# How do two transition states give OH + C₂H₄ a negative activation energy?

I am modelling the addition OH + C₂H₄ → C₂H₄OH with a weakly bound complex between two bottlenecks: an outer one for long-range capture, and an inner barrier whose top lies below the energy of the reactants. For a complex that suffers no collisions I am told to combine the state counts as

$$\frac1{N_{\rm eff}}=\frac1{N_{\rm out}}+\frac1{N_{\rm in}}-\frac1{N_{\rm max}}.$$

Where does this come from, minus sign included? What does the rate constant tend to at low and high temperature? And if every count grows with energy, how can the rate constant fall on heating?

---

## Answer

The formula comes from summing over repeated passages across the complex. The rate constant falls on heating when the reactive flux grows more slowly than the partition function of the reactants, and a submerged, sufficiently tight inner barrier brings that about.

### 1. Premises

Energies are measured from the ground state of the separated reactants, and $\beta=1/k_BT$.

1. The reactants form a dilute thermal gas. The complex suffers no collisions, so its energy $E$ and angular momentum $J$ are conserved.
2. Three dividing surfaces lie in order along the path: outer, middle and inner. At given $E$, $J$ and projection of $J$, the one-way flux per unit energy through a surface is $N/h$ at unit occupation, where $N$ counts the states of motion within the surface with energy up to $E$. The bottlenecks have counts $N_{\rm out}$ and $N_{\rm in}$. The middle surface has the largest count between them, $N_{\rm max}$.
3. A trajectory that enters through a bottleneck reaches the middle surface. One that leaves through a bottleneck does not return, and leaving through the inner one counts as addition.
4. At each crossing of the middle surface, the chance of passing the bottleneck ahead is independent of the trajectory's past.

### 2. The combining rule

Of the flux $N_{\rm max}/h$ crossing the middle surface inward, the part $N_{\rm in}/h$ goes on through the inner bottleneck. Time reversal makes the outward fluxes equal to the inward ones, so the same argument holds in the other direction. By premise 4, the escape probabilities per crossing are

$$a=\frac{N_{\rm in}}{N_{\rm max}}\ \ \text{(inward)},\qquad b=\frac{N_{\rm out}}{N_{\rm max}}\ \ \text{(outward)}.$$

A captured pair reacts after $m$ round trips if it is turned back $m$ times at each bottleneck and then passes the inner one. Summing over $m$ gives the reaction probability

$$P=a\sum_{m=0}^\infty\big[(1-a)(1-b)\big]^m=\frac{a}{a+b-ab}.$$

The reactive flux is the captured flux times $P$, so $N_{\rm eff}=N_{\rm out}P=N_{\rm max}\,ab/(a+b-ab)$. Its reciprocal is

$$\boxed{\frac1{N_{\rm eff}(E,J)}=\frac1{N_{\rm out}}+\frac1{N_{\rm in}}-\frac1{N_{\rm max}}}\tag{1}$$

with $N_{\rm eff}=0$ if either bottleneck is closed.

The negative term comes from the $-ab$: the chance of escaping during one round trip is $a+(1-a)b$, because a trajectory that has left inward cannot also leave outward. Since $N_{\rm max}$ is at least as large as either other count, (1) implies

$$\frac{N_{\rm out}}{1+N_{\rm out}/N_{\rm in}}\le N_{\rm eff}\le\min(N_{\rm out},N_{\rm in}).\tag{2}$$

If $N_{\rm max}=N_{\rm out}$, it reduces to $N_{\rm eff}=N_{\rm in}$.

### 3. Rate constant and activation energy

Let $Q$ be the reactants' partition function per unit volume, for relative translation and internal motion. At unit concentrations an incoming state has occupation $e^{-\beta E}/Q$. Adding the reactive fluxes gives

$$k=\frac1{hQ}\int_0^\infty M(E)\,e^{-\beta E}\,dE,\qquad M(E)=\sum_J(2J+1)N_{\rm eff}(E,J).\tag{3}$$

The integral starts at zero even for a submerged barrier, because the reactants have no states below zero and premise 1 conserves $E$.

Define the activation energy as $E_a=-d\ln k/d\beta$. Differentiating (3) gives Tolman's relation,

$$E_a=\frac{\int_0^\infty E\,M e^{-\beta E}dE}{\int_0^\infty M e^{-\beta E}dE}+\frac{d\ln Q}{d\beta}=\langle E\rangle_{\rm reacting}-\langle E\rangle_{\rm all}.\tag{4}$$

Thus $E_a$ is negative when the pairs that react have less energy on average than the reactant pairs as a whole.

### 4. A model for the counts

Assume frozen vibrations and a single electronic state. Treat the two rotations of OH and the three of C₂H₄ as classical. Five quadratic momentum terms fill a phase-space volume proportional to the $5/2$ power of the energy, so the number of rotor states up to energy $x$ is

$$W(x)=Ax^{5/2}\quad(x>0),$$

and zero otherwise, with $A$ a constant. With reduced mass $\mu$,

$$Q=\left(\frac{2\pi\mu}{\beta h^2}\right)^{3/2}A\,\Gamma(\tfrac72)\,\beta^{-5/2}\propto\beta^{-4},$$

so $\langle E\rangle_{\rm all}=4k_BT$. A power law $M\propto E^n$ has $\langle E\rangle_{\rm reacting}=(n+1)k_BT$, and (4) becomes

$$E_a=(n-3)\,k_BT.\tag{5}$$

A flux that grows with energy therefore still gives $E_a<0$ if its exponent is below 3.

Assume further that the orbital angular momentum $L$ is conserved by itself, takes the role of $J$, and is continuous: $\sum_J(2J+1)\to\int dL^2/\hbar^2$.

**Outer and middle surfaces.** Take the potential $-C_6/r^6$ down to a separation $r_w$, where its depth is $D_w=C_6/r_w^6$, and put the middle surface there. Define $\ell=L/L_c$ with $L_c^2=6\mu D_wr_w^2$. The effective potential is

$$U(r)=\frac{L^2}{2\mu r^2}-\frac{C_6}{r^6}=D_w\left[3\ell^2\frac{r_w^2}{r^2}-\frac{r_w^6}{r^6}\right].$$

Setting $U'=0$ locates the centrifugal barrier at $r=r_w/\sqrt\ell$. For $\ell<1$ it lies outside $r_w$ and serves as the outer surface. The thresholds at the two surfaces are then

$$V_{\rm out}=2D_w\ell^3,\qquad V_{\rm max}=D_w(3\ell^2-1).$$

For $\ell\ge1$, $U$ rises steadily on approach to $r_w$. The outer surface then merges with the middle one, and $V_{\rm out}=V_{\rm max}$.

**Inner surface.** Put it at $r_i\le r_w$, at potential energy $-D$ with $0<D\le D_w$, and let a fraction $p\le1$ of the orientations be open. With $\rho=r_w^2/r_i^2$, its threshold is

$$V_{\rm in}=-D+\frac{L^2}{2\mu r_i^2}=-D+3\rho D_w\ell^2.$$

The three counts are

$$N_{\rm out}=W(E-V_{\rm out}),\quad N_{\rm max}=W(E-V_{\rm max}),\quad N_{\rm in}=p\,W(E-V_{\rm in}).$$

They are ordered as premise 2 requires, because $V_{\rm in}\ge V_{\rm max}$ and, for $\ell<1$, $V_{\rm out}-V_{\rm max}=D_w(1-\ell)^2(1+2\ell)\ge0$.

Inserting $Q$ and $L_c$ into (3), with mean speed $\bar v=\sqrt{8/\pi\beta\mu}$, gives

$$k=\frac{3\pi r_w^2\bar v\,D_w\beta^{9/2}}{A\,\Gamma(\frac72)}\int_0^\infty dE\,e^{-\beta E}\int_0^\infty 2\ell\,d\ell\;N_{\rm eff}.\tag{6}$$

The constant $A$ cancels, since each count is proportional to it.

### 5. The three regimes

Here $M$ grows no faster than a power of $E$. By the Abelian theorems for Laplace transforms, its leading power at small $E$ fixes both integrals in (4) as $T\to0$, and its leading power at large $E$ fixes them as $T\to\infty$.

**Low temperature: capture.** At small $E$ the outer bottleneck is open for $\ell<\ell_E=(E/2D_w)^{1/3}$. As $E\to0$, $N_{\rm out}\to0$ throughout this range, while $N_{\rm in}\to pW(D)$, which is positive because the barrier is submerged. By (2), $N_{\rm eff}/N_{\rm out}\to1$.

With $N_{\rm out}$ in (6), the energy integral gives $A\,\Gamma(\frac72)\beta^{-7/2}e^{-\beta V_{\rm out}}$. The range $\ell\ge1$ carries a factor of at most $e^{-2\beta D_w}$ and drops out of the limit. Hence $k/k_{\rm cap}\to1$, where

$$k_{\rm cap}=3\pi r_w^2\bar v\,\beta D_w\int_0^\infty2\ell\,e^{-2\beta D_w\ell^3}d\ell=\pi r_w^2\bar v\,\Gamma(\tfrac23)\,(2\beta D_w)^{1/3}.\tag{7}$$

In this limit $M\propto E^{5/2}\ell_E^2\propto E^{19/6}$, so (5) gives $E_a/k_BT\to+\tfrac16$.

**High temperature: inner transition-state theory.** The inner count alone integrates to

$$\int_0^\infty2\ell\,N_{\rm in}\,d\ell=\frac{2pA}{21\rho D_w}(E+D)^{7/2}.$$

Putting this into (6) gives

$$k_{\rm in}=p\,\pi r_i^2\bar v\;e^{\beta D}\,\frac{\Gamma(\frac92,\beta D)}{\Gamma(\frac92)},\tag{8}$$

where $\Gamma(s,x)$ is the upper incomplete gamma function. The ratio of gamma functions removes the states below $E=0$ and tends to 1 at high temperature. By (2), $k\le k_{\rm in}$ at every temperature.

For $\ell\ge1$ we have $N_{\rm max}=N_{\rm out}$, so $N_{\rm eff}=N_{\rm in}$. The range $\ell<1$ contributes at most $pA(E+D)^{5/2}$ to the integral over $\ell$, a fraction of the whole that vanishes as $1/E$. Therefore $k/k_{\rm in}\to1$ as $T\to\infty$. Here $n=\tfrac72$, so $E_a/k_BT\to+\tfrac12$.

**In between: a tight inner barrier.** Let $p\to0$ at fixed temperature. By (1), $N_{\rm eff}/p\to W(E-V_{\rm in})$ wherever the outer bottleneck is open. The bound $N_{\rm eff}\le N_{\rm in}$ allows this limit to be taken under the integrals. At small $E$ the resulting flux is

$$\frac Mp\simeq\frac{L_c^2}{\hbar^2}\,W(D)\,\ell_E^2\propto E^{2/3}.$$

The inner count starts from the finite value $pW(D)$, so the leading growth of $M$ comes from the opening of further angular momenta. With $n=\tfrac23$, (5) gives

$$\lim_{T\to0}\ \lim_{p\to0}\ \frac{E_a}{k_BT}=-\frac73.$$

For any $D>0$ there is thus a temperature at which $E_a<0$ once $p$ is small enough. At that fixed $p$, the two earlier limits still make $E_a$ positive at both ends of the temperature scale. **The negative activation energy occupies an intermediate range, between the capture limit and the inner transition-state limit.**

### 6. Numerical illustration for OH + C₂H₄

Take masses of 17 amu and 28 amu, so that $\mu$ = 10.6 amu. The other parameters are assumed, and the results belong to the model:

- well: $D_w$ = 90 meV at $r_w$ = 0.30 nm;
- inner barrier: $D$ = 30 meV below the reactants, at $r_i$ = 0.25 nm;
- open fraction of orientations: $p$ = 0.02.

In the table, $k$ is (6) integrated numerically with the counts combined by (1). The activation energy comes from (4), and the limiting forms from (7) and (8). Rate constants are in cm³ s⁻¹.

| $T$ (K) | $k_{\rm cap}$ | $k_{\rm in}$ | $k$ | $E_a$ (meV) | $E_a/k_BT$ |
|---|---|---|---|---|---|
| 2 | 2.46 × 10⁻¹⁰ | 1.52 × 10⁻⁶ | 2.45 × 10⁻¹⁰ | 0.026 | 0.15 |
| 20 | 3.61 × 10⁻¹⁰ | 1.83 × 10⁻⁹ | 1.73 × 10⁻¹⁰ | −1.4 | -0.82 |
| 100 | 4.72 × 10⁻¹⁰ | 3.66 × 10⁻¹¹ | 2.52 × 10⁻¹¹ | −11 | -1.26 |
| 300 | 5.67 × 10⁻¹⁰ | 9.57 × 10⁻¹² | 9.11 × 10⁻¹² | −13 | -0.51 |
| 1000 | 6.92 × 10⁻¹⁰ | 7.87 × 10⁻¹² | 7.81 × 10⁻¹² | 14 | 0.16 |

At 2 K the ratio $k/k_{\rm cap}$ is 0.995, and at 1000 K the ratio $k/k_{\rm in}$ is 0.993. The activation energy is positive at both of these temperatures and negative at the three between them. From 20 K to 300 K the rate constant falls by a factor of 19.0.

Where does the rate constant pass from one limit to the other? The plot shows the limiting forms (7) and (8) against temperature for the parameters above, including $D$ = 30 meV and $p$ = 0.02, with the tabulated values of $k$ as points. The curves cross between 20 K and 100 K, and the points fall as they leave the slowly rising $k_{\rm cap}$ and approach $k_{\rm in}$, which at high temperature lies far below it.

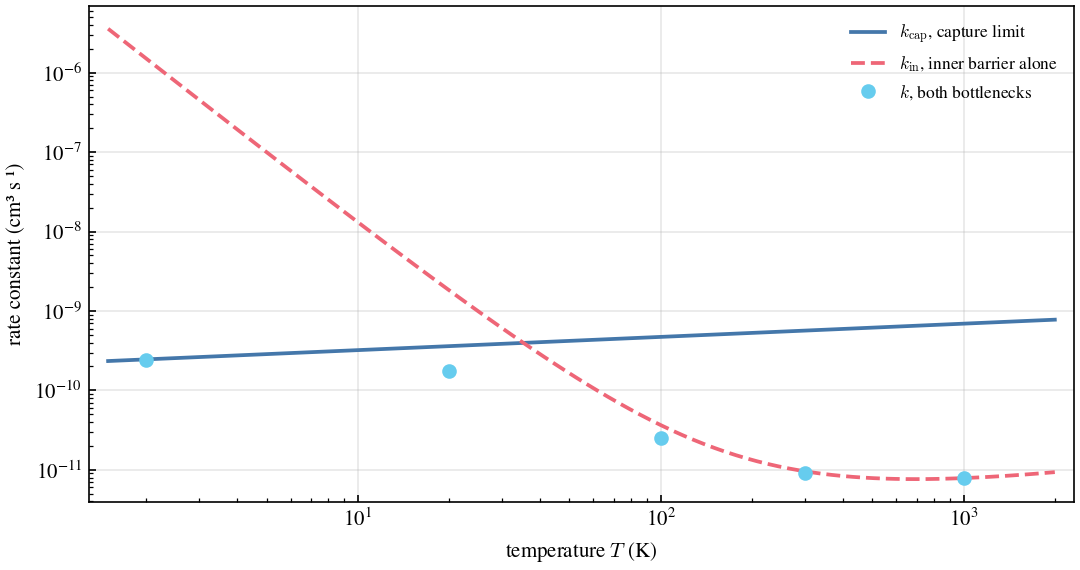

At 300 K the reacting pairs have a mean energy of 90.2 meV, against 103.4 meV for all pairs. The difference is the activation energy, -13.2 meV.